# Impingement flux and monolayer time: solution key

## Question

A dilute gas of molecules of mass $m$ is in equilibrium at temperature $T$ and pressure $p$ in front of a plane solid surface.

(a) Find the number of molecules that arrive with a given velocity, per unit area and time.

(b) Find the angular distribution of the arriving molecules, and show that the total flux is $Z=n\bar v/4=p/\sqrt{2\pi mkT}$.

(c) Show that the mean translational energy of an arriving molecule is $2kT$.

(d) Find the time in which an initially bare surface fills with one monolayer at constant sticking coefficient.

(e) Evaluate the results for residual H$_2$ at 1 × 10⁻¹⁰ mbar and 300 K in front of clean Si(100), with the surface parameters of the model stated in part (e) of the solution.

## Premises and conventions

1. The gas is classical and ideal, with uniform number density $n$, so that $p=nkT$. Here $k$ is the Boltzmann constant.
2. The velocities of the molecules follow the Maxwell distribution. With the abbreviation $b=m/(2kT)$, its probability density in velocity space is
$$f(v)=\left(\frac{b}{\pi}\right)^{3/2}e^{-bv^2},\qquad \int f\,d^3v=1 .$$
3. The $z$ axis is normal to the surface and points from the gas into the solid. A molecule approaches the surface if $v_z>0$. The angle $\theta$ between its velocity and the $z$ axis then lies between $0$ and $\pi/2$.
4. Adsorption leaves the density and the velocity distribution of the approaching molecules unchanged. The symbols $n$, $p$ and $T$ refer to the equilibrium gas that supplies them.

The speed integrals with odd powers follow from the substitution $u=v^2$:
$$J_{2j+1}=\int_0^\infty v^{2j+1}e^{-bv^2}dv=\frac12\int_0^\infty u^{j}e^{-bu}du=\frac{j!}{2b^{\,j+1}} .$$
The three cases needed are
$$J_1=\frac{1}{2b},\qquad J_3=\frac{1}{2b^2},\qquad J_5=\frac{1}{b^3}.$$

## Solution

### (a) Flux at a given velocity (3 marks)

Consider molecules whose velocity lies in the element $d^3v$ around $\mathbf v$, with $v_z>0$. Those that reach an area $A$ of the surface during a short time $dt$ are at its start inside an oblique cylinder with base $A$ and slanted edge $\mathbf v\,dt$. The height of this cylinder is $v_z\,dt$, so its volume is $A v_z\,dt$.

The cylinder contains $n f(v)\,d^3v\;A v_z\,dt$ molecules of this velocity class. Collisions between molecules occur at a finite rate, so they change the count at order $dt^2$ and drop out when the count is divided by $dt$ and $dt\to0$. Division by $A\,dt$ gives
$$dZ=n\,v_z f(v)\,d^3v,\qquad v_z>0 .$$

The factor $v_z$ distinguishes the arriving molecules from those found in a volume of the gas: a class of molecules contributes in proportion to its normal velocity.

### (b) Angular distribution and total flux (6 marks)

In spherical coordinates $v_z=v\cos\theta$ and $d^3v=v^2\,dv\,d\Omega$, with $d\Omega=\sin\theta\,d\theta\,d\varphi$. Hence
$$dZ=n\,v^3f(v)\,dv\;\cos\theta\,d\Omega .$$
This is a product of a function of speed and a function of direction. Speed and direction of the arriving molecules are therefore statistically independent.

The speed integral can be expressed through the mean speed in the gas. All directions count in that mean, and their solid angle is $4\pi$:
$$\bar v=\int v f\,d^3v=4\pi\int_0^\infty v^3f(v)\,dv .$$
Inserting $f$ and $J_3$ gives
$$\bar v=4\pi\left(\frac{b}{\pi}\right)^{3/2}\frac{1}{2b^2}=\frac{2}{\sqrt{\pi b}}=\sqrt{\frac{8kT}{\pi m}} .$$

The flux per solid angle is consequently
$$\frac{dZ}{d\Omega}=\frac{n\bar v}{4\pi}\cos\theta .$$

The total flux requires the integral over the hemisphere of approaching directions:
$$\int\cos\theta\,d\Omega=2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi .$$
It follows that
$$Z=\frac{n\bar v}{4} .$$

Division of $dZ/d\Omega$ by $Z$ gives the normalised angular distribution
$$\frac{1}{Z}\frac{dZ}{d\Omega}=\frac{\cos\theta}{\pi} .$$
This is a distribution per solid angle. The distribution per polar angle contains the additional factor $2\pi\sin\theta$ and reads $2\sin\theta\cos\theta=\sin2\theta$. The fraction of molecules arriving within an angle $\theta_0$ of the normal is
$$\int_0^{\theta_0}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_0 ,$$
so half of them arrive with $\theta<\pi/4$.

To introduce the pressure, insert $n=p/(kT)$ and the mean speed:
$$Z=\frac{p}{4kT}\sqrt{\frac{8kT}{\pi m}}=\frac{p}{\sqrt{2\pi mkT}} .$$
This is the Hertz-Knudsen impingement flux.

An independent check uses Cartesian components. The integrals over $v_x$ and $v_y$ each give 1, which leaves
$$Z=n\sqrt{\frac b\pi}\int_0^\infty v_z e^{-bv_z^2}dv_z=n\sqrt{\frac b\pi}\,J_1=\frac{n}{2\sqrt{\pi b}} .$$
This equals $n\bar v/4$, because $\bar v=2/\sqrt{\pi b}$.

### (c) Mean translational energy (4 marks)

By part (b), the speeds of arriving molecules are distributed as $v^3e^{-bv^2}$. Division by $J_3$ normalises this function:
$$g(v)=2b^2v^3e^{-bv^2} .$$
The mean translational energy is therefore
$$\langle E\rangle=\frac m2\,\frac{J_5}{J_3}=\frac m2\,\frac2b=\frac mb=2kT .$$

Since speed and direction are independent, this mean is the same for every angle of arrival.

The origin of the value can be seen by separating the normal and tangential motion. The flux weights the normal velocity with $v_z$, so that
$$\left\langle\frac{mv_z^2}{2}\right\rangle=\frac m2\,\frac{J_3}{J_1}=\frac{m}{2b}=kT .$$
The tangential components keep their Maxwell distributions, and each contributes $kT/2$ by the equipartition theorem. The sum is $kT+kT/2+kT/2=2kT$.

In a volume of the gas the mean translational energy is $3kT/2$. The difference of $kT/2$ belongs entirely to the normal motion.

The plot below compares the distributions of translational energy $E$ for arriving molecules and for molecules in a volume of the gas, with vertical lines at the two means. With the energy in units of $kT$, the curves hold for every temperature and molecular mass. Among the arriving molecules low energies are rarer and high energies more frequent, which moves the mean from $3kT/2$ to $2kT$.

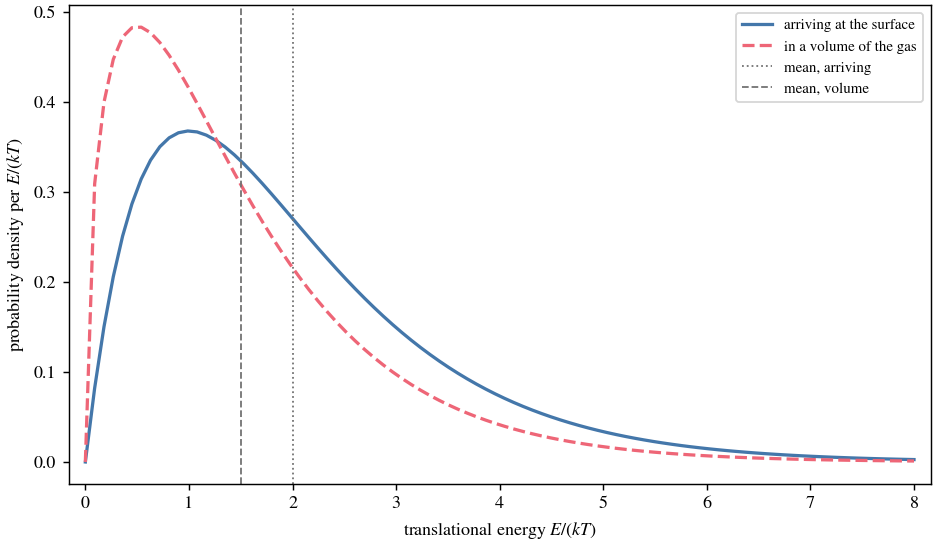

### (d) Monolayer time (4 marks)

Four further premises define the uptake model.

- The surface has $N_s$ adsorption sites per unit area, all empty at $t=0$.
- An arriving molecule adsorbs with probability $S$, where $0<S\le1$. This sticking coefficient is an average over the arriving molecules and is independent of coverage until the layer is full.
- Each adsorbed molecule occupies $\nu$ sites. For adsorption of an intact molecule on one site $\nu=1$; for dissociation of a diatomic molecule into two atoms on separate sites $\nu=2$.
- Nothing desorbs, and $p$ and $T$ are constant.

Let $\Theta$ be the fraction of occupied sites. Per unit area and time, $SZ$ molecules adsorb and occupy $\nu SZ$ sites, so
$$N_s\frac{d\Theta}{dt}=\nu SZ .$$
The right-hand side is constant. Integration from $\Theta(0)=0$ gives
$$\Theta(t)=\frac{\nu SZ}{N_s}\,t,\qquad 0\le t\le\tau .$$
The monolayer is complete when $\Theta(\tau)=1$:
$$\tau=\frac{N_s}{\nu SZ}=\frac{N_s\sqrt{2\pi mkT}}{\nu S\,p} .$$
For $\nu=1$ this reduces to $\tau=N_s/(SZ)$.

At fixed temperature the product $p\tau$ is independent of pressure: a tenfold lower pressure lengthens the monolayer time tenfold. Because $S\le1$, the time also has a lower bound,
$$\tau\ge\frac{N_s}{\nu Z},$$
which is reached at $S=1$.

### (e) Residual hydrogen in front of Si(100) (3 marks)

**Data.** The gas is H$_2$ with $m=$ 2.016 amu, at $T=$ 300 K and $p=$ 1 × 10⁻¹⁰ mbar, which is 1 × 10⁻⁸ Pa.

The clean Si(100) surface is represented by a model with an assumed site density $N_s=$ 7 × 10¹⁴ cm$^{-2}$. Each site is assumed to hold one H atom, and each adsorbed molecule is assumed to dissociate, so $\nu=$ 2. The sticking coefficient is set to the assumed value $S=$ 1, which gives the shortest monolayer time of this model.

**Gas density and mean speed.**
$$n=\frac{p}{kT},\qquad \bar v=\sqrt{\frac{8kT}{\pi m}}$$
The values are $n=$ 2.41 × 10⁶ cm$^{-3}$ and $\bar v=$ 1780 m/s.

**Flux.** The formula $Z=n\bar v/4$ gives $Z=$ 1.07 × 10¹¹ cm$^{-2}$ s$^{-1}$.

**Energy.** The mean translational energy of an arriving molecule is $2kT=$ 51.7 meV.

**Monolayer time.**
$$\tau=\frac{N_s}{\nu SZ}$$
The result is $\tau=$ 3270 s, or 54.4 minutes.

At unit sticking the model surface thus fills in less than one hour. For any smaller constant $S$, with the other parameters unchanged, the time is longer by the factor $1/S$.